Voltage recovery and loss tangent from a 1/t absorption current

1. Premises and conventions

I start from a capacitor that answers a voltage step V, applied at t = 0, with an instantaneous charge CV followed by an absorption current bCV/t, where b is a positive pure number. From this law I want the loss tangent under sinusoidal drive, and the voltage that returns on the open terminals after the capacitor has been charged and briefly shorted. The integral of 1/t diverges both at short and at long times, so a capacitor that stores a finite charge cannot follow the law at all t. I therefore build the two ends of the law into the premises and bound their effect on each result.

P1. The capacitor is linear and time-invariant. It consists of an instantaneous capacitance C in parallel with a continuum of relaxing branches. Each branch is a resistor in series with a capacitor, and its relaxation rate k is the inverse of the product of the two.

P2. The branch capacitance is spread evenly in ln k. The branches with rates between k and k + dk have the capacitance bC dk/k for kmin < k < kmax, and there are none outside this range. I write τmin = 1/kmax and τmax = 1/kmin.

P3. There is no dc leakage, and the plates and leads have no resistance or inductance. The source and the short are ideal, the switch injects no charge, and nothing loads the open terminals.

P4. Every branch is uncharged before the first voltage is applied.

I call the terminal voltage v(t) and the charge delivered to the positive terminal Q(t). The current I = dQ/dt is positive when it flows into that terminal. I take V > 0; by linearity, reversing V reverses every voltage and current. The symbol ∫[x→y] means an integral from x to y, and an integral over k without written limits runs from kmin to kmax.

2. The premises give the 1/t current

Let w(k,t) be the voltage on the capacitor of a branch of rate k. The current through the branch resistor is proportional to v − w and charges that capacitor, so

dw/dt = k(v − w).   (1)

I multiply by exp(kt) and integrate from a starting time t₀:

w(k,t) = w(k,t₀) exp[−k(t − t₀)] + ∫[t₀→t] k exp[−k(t − t′)] v(t′) dt′.   (2)

The terminal charge is the charge on C plus the charges on all the branches:

Q(t) = C v(t) + bC ∫ w(k,t) dk/k.   (3)

By P4 the first term of (2) vanishes if I move t₀ into the remote past. I insert the second term into (3), where its factor k cancels the 1/k, and exchange the order of integration:

Q(t) = C v(t) + C ∫[−∞→t] g(t − t′) v(t′) dt′,   (4)

g(x) = b ∫ exp(−kx) dk = (b/x)[exp(−x/τmax) − exp(−x/τmin)].   (5)

The integral form shows that the memory kernel g is positive, continuous and decreasing for x ≥ 0, with the finite starting value b(kmax − kmin).

For a step of height V at t = 0, equation (4) gives, at t > 0,

Q(t) = CV[1 + φ(t)],   φ(t) = ∫[0→t] g(x) dx,   I(t) = CV g(t).   (6)

At x = t the square bracket in (5) falls short of 1 by no more than t/τmax + exp(−t/τmin). Hence I = bCV/t in the window τmin ≪ t ≪ τmax, which is the law I set out to represent.

The function φ is the absorbed charge in units of CV, and I will need a bound on it. From (5), g(x) ≤ (b/x)[1 − exp(−x/τmin)], which is at most b/τmin and also at most b/x. I use the first bound up to x = τmin and the second beyond it:

φ(t) ≤ b[1 + ln(t/τmin)]   for t ≥ τmin.   (7)

3. Loss tangent

I take a steady drive proportional to exp(iωt) with ω > 0, and define the complex capacitance by Q = (C′ − iC″)v. The admittance is then iω(C′ − iC″) = ωC″ + iωC′. The loss tangent is the ratio of conductance to susceptance, tan δ = C″/C′.

I put this drive into (4), substitute x = t − t′, and use the integral form of g. The integral over x of exp[−(k + iω)x] is 1/(k + iω), so

C′ − iC″ = C + C ∫[0→∞] g(x) exp(−iωx) dx = C + bC ∫ dk/(k + iω).   (8)

Since 1/(k + iω) = (k − iω)/(k² + ω²), the real part integrates to a logarithm and the imaginary part to an arctangent:

C′ = C + (bC/2) ln[(kmax² + ω²)/(kmin² + ω²)],   (9)

C″ = bC[arctan(kmax/ω) − arctan(kmin/ω)]
   = bC[π/2 − arctan(ωτmin) − arctan(1/(ωτmax))].   (10)

The last form uses arctan y = π/2 − arctan(1/y) for y > 0. The same π/2 follows from inserting the bare law g = b/x into the imaginary part of (8), because ∫[0→∞] sin(ωx) dx/x = π/2 for every positive ω. The real part diverges at x = 0 under that substitution, which is why τmin stays in C′.

To bound the departure of tan δ from πb/2, I define

r = (2/π)[ωτmin + 1/(ωτmax)],   ℓ = (b/2) ln[1 + 1/(ωτmin)²].

Because 0 < arctan y < y, equation (10) puts C″ between (1 − r)πbC/2 and πbC/2. The logarithm in (9) is positive, and it grows if I drop kmin, so C′ lies between C and (1 + ℓ)C. Dividing, I get

(πb/2)(1 − r)/(1 + ℓ) ≤ tan δ ≤ πb/2.   (11)

For ωτmin ≪ 1 the quantity ℓ tends to b ln[1/(ωτmin)]. My first result is therefore

tan δ ≈ πb/2,   (12)

valid for 1/τmax ≪ ω ≪ 1/τmin and b ln[1/(ωτmin)] ≪ 1. The last condition contains b ≪ 1 and strengthens it by a logarithm: the branches fast enough to follow the drive must add little to C. Within this range the loss tangent is independent of frequency to the accuracy given by (11).

4. Charging and shorting

I now measure time from the start of the short. The capacitor is held at V from t = −T to t = 0, is shorted from t = 0 to t = t₁, and is left open afterwards.

During charging, (2) with v = V and w(k,−T) = 0 gives w(k,0) = V[1 − exp(−kT)]. During the short v = 0, so each branch decays at its own rate:

w(k,t) = V[1 − exp(−kT)] exp(−kt)   for 0 ≤ t ≤ t₁.   (13)

The factor in square brackets suppresses the branches too slow to charge in the time T. The last factor suppresses those fast enough to empty during the short. For T ≫ t₁, the branches that still hold a voltage near V at t₁ are thus the ones with 1/T ≪ k ≪ 1/t₁.

I insert (13) into (3) and differentiate to get the current during the short:

Isc(t) = −bCV ∫ [1 − exp(−kT)] exp(−kt) dk = −CV[g(t) − g(t + T)].   (14)

It is negative because g decreases, so charge is flowing out of the positive terminal. When t and t + T both lie in the 1/t window, (14) becomes

Isc(t) ≈ −bCV[1/t − 1/(t + T)].   (15)

5. The equation for the open terminals

After the switch opens, no current flows at the terminals, and by P3 the charge Q keeps the value it had at t₁. The branch voltages are continuous by (1), so v starts from zero. Equation (3), written at t and at t₁, then gives

v(t) = b ∫ [w(k,t₁) − w(k,t)] dk/k.   (16)

In words, the charge that the branches lose appears on C.

I call the hold time Δ = t − t₁. Equation (2) with t₀ = t₁ splits w(k,t) into the free decay w(k,t₁) exp(−kΔ) and a part driven by the returning voltage. I insert both parts into (16), take w(k,t₁) from (13), and recognise the kernel (5) in the driven part:

v(t) + ∫[t₁→t] g(t − t′) v(t′) dt′ = S(t),   (17)

S(t) = bV ∫ [1 − exp(−kT)] exp(−kt₁) [1 − exp(−kΔ)] dk/k.   (18)

The source S is the voltage that the freely decaying branches would put on C. The integral on the left of (17) is the part that the branches absorb again as v rises. This is a linear Volterra equation of the second kind with a continuous kernel and a continuous source, so it has a unique continuous solution.

The integrand of (18) is positive and grows with Δ, so S starts from zero and increases with t. Integrating (14) over time and comparing with (18) gives

S(t) = −(1/C) ∫[t₁→t] Isc(t′) dt′,   (19)

where Isc is the current that would have flowed had the short stayed in place.

6. Evaluating the source

I first extend the integral in (18) to all k from 0 to ∞ and call the extended integral L(t). With t₁ + Δ = t, the three factors multiply out to

exp(−kt₁) − exp(−kt) − exp[−k(t₁ + T)] + exp[−k(t + T)].

For positive x and y, the quotient [exp(−kx) − exp(−ky)]/k equals ∫[x→y] exp(−kz) dz. Integrating over k first turns the integrand into 1/z, so

∫[0→∞] [exp(−kx) − exp(−ky)] dk/k = ln(y/x).

I apply this to the first pair of terms and to the second pair:

L(t) = ln(t/t₁) − ln[(t + T)/(t₁ + T)] = ln[t(t₁ + T)/(t₁(t + T))].   (20)

Inserting the 1/t current (15) into (19) gives bV L(t) as well.

The extension added two positive pieces, which I now bound. For k < kmin I use 1 − exp(−y) ≤ y in both square brackets of (18) and exp(−kt₁) ≤ 1. The integrand is then at most kTΔ, and this piece is at most TΔ/(2τmax²). For k > kmax I replace both square brackets by 1 and 1/k by τmin, and this piece is at most (τmin/t₁) exp(−t₁/τmin). Together,

bV[L(t) − E] ≤ S(t) ≤ bV L(t),   (21)

E = TΔ/(2τmax²) + (τmin/t₁) exp(−t₁/τmin).

7. Bounding the reabsorption

I take Δ ≥ τmin, define

p = b[1 + ln(Δ/τmin)],   (22)

and require p ≤ 1/2. By (7), the integral of g over any interval from 0 to at most Δ is no larger than p.

Let M be the largest value of |v| between t₁ and t. At each time in that interval, (17) gives |v| ≤ S(t) + pM, because S increases and g is positive. Hence M ≤ S(t)/(1 − p). Putting this back into (17), I find

v(t) ≥ S(t) − pM ≥ S(t)(1 − 2p)/(1 − p) ≥ 0.

The same argument holds at each earlier time, so v is non-negative throughout the hold. The integral in (17) is then non-negative, which gives v ≤ S throughout. That in turn limits the integral to pS(t), so

(1 − p) S(t) ≤ v(t) ≤ S(t).

Combining this with (21), I have

(1 − p) bV[L(t) − E] ≤ v(t) ≤ bV L(t).   (23)

My second result is therefore

v(t) ≈ bV ln[t(t₁ + T)/(t₁(t + T))],   (24)

valid under P1 to P4 for p ≪ 1 and E ≪ L(t). The recovered voltage has the sign of the charging voltage. By (23), the true value for this model lies below (24) by a fraction no larger than p + E/L.

8. Consequences

Where the conditions of both (12) and (24) hold, I can eliminate b:

v(t)/V ≈ (2/π) tan δ · L(t).   (25)

The capacitance has dropped out. At a fixed loss tangent, enlarging the capacitor does not reduce the recovered fraction, since the released charge and the capacitance that receives it grow in proportion.

The second logarithm in the middle expression of (20) is at most Δ/T, and the first is at least Δ/t, so their ratio is at most t/T. For t ≪ T the recovery therefore follows bV ln(t/t₁), gaining bV ln 10 for each decade of t. For t ≫ T the ratio t/(t + T) approaches 1 from below, and (24) rises toward the ceiling

vc = bV ln(1 + T/t₁).   (26)

To find how long the short must last, I use the identity t(t₁ + T) = t₁(t + T) + TΔ and rewrite (20) as

L = ln[1 + TΔ/(t₁(t₁ + T + Δ))].   (27)

This form is symmetric in the charging time and the hold time, and it decreases with t₁ when T and Δ are fixed. By (23), the condition bL ≤ ε is sufficient to keep v below a chosen fraction ε of V. With (27) it reads

t₁(t₁ + T + Δ) ≥ TΔ/[exp(ε/b) − 1].

The positive root of the corresponding quadratic gives a sufficient shorting time:

t₁* = ½ √[(T + Δ)² + 4TΔ/(exp(ε/b) − 1)] − ½ (T + Δ).   (28)

9. Numerical illustration: a SiN MIM sampling capacitor shorted for 10 ns

I model a silicon nitride metal–insulator–metal sampling capacitor with the assumed parameters C = 1 pF, b = 0.001, τmin = 1 ps and τmax = 1 s. The numbers that follow belong to this model and are not measured properties of silicon nitride. The capacitor is held at V = 1 V for T = 1000 ns and shorted for t₁ = 10 ns. I read it at t = 100 ns from the start of the short, so the hold time is Δ = 90 ns.

Equation (12) gives tan δ ≈ 0.001571. At a frequency ω/2π = 100 MHz the two correction parameters are r = 4.00 × 10⁻⁴ and ℓ = 0.00737. The ratio of (10) to (9) is 0.001559, which is 0.77 percent below πb/2 and inside the bounds (11).

Just before the switch opens, (15) gives an outward current of 99.0 nA. The logarithm (20) is L = 2.217, so (24) gives a recovered voltage of 2.217 mV, with the polarity of the earlier sample. The error parameters are p = 0.0124 and E = 4.5 × 10⁻¹⁴, and (23) confines the model's voltage to the interval from 2.190 mV to 2.217 mV. Equation (25), used with the loss tangent from (9) and (10), gives 2.200 mV, which lies in that interval. The ceiling (26) for longer holds is 4.62 mV.

How does the recovered voltage approach this ceiling as the reading is delayed? I plot (24) and the lower bound in (23) against t, with b = 0.001, V = 1 V, T = 1000 ns and t₁ = 10 ns held fixed. The two curves stay close together throughout: they follow bV ln(t/t₁) for t ≪ T, gaining about 2.3 mV per decade, bend away from it as t nears T, and level off for t ≫ T, where (24) tends to vc.

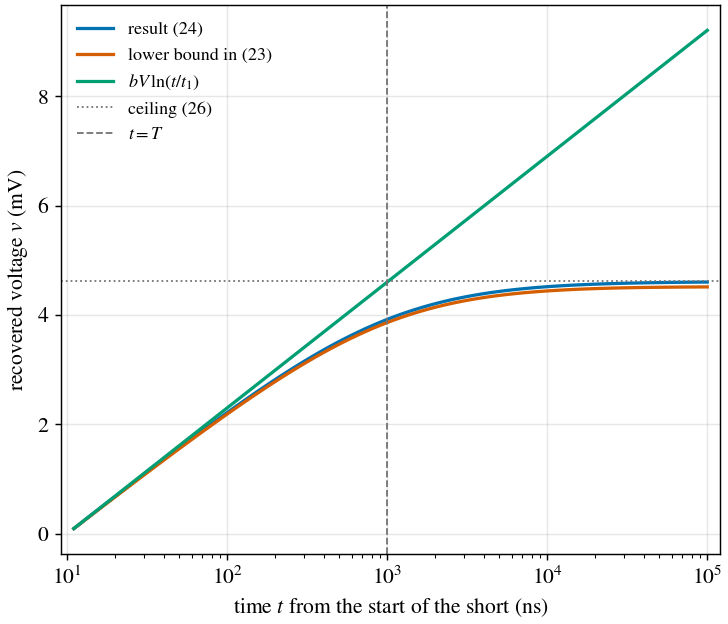

I compare this with a converter of N = 12 bits and full scale V, whose step V/2ᴺ is 0.244 mV. The voltage recovered after the 10 ns short amounts to 9.1 steps. To keep it below half a step I need ε = 1.22 × 10⁻⁴. With the same charging and hold times, (28) gives a sufficient shorting time of 450 ns, which is 45 times the original one.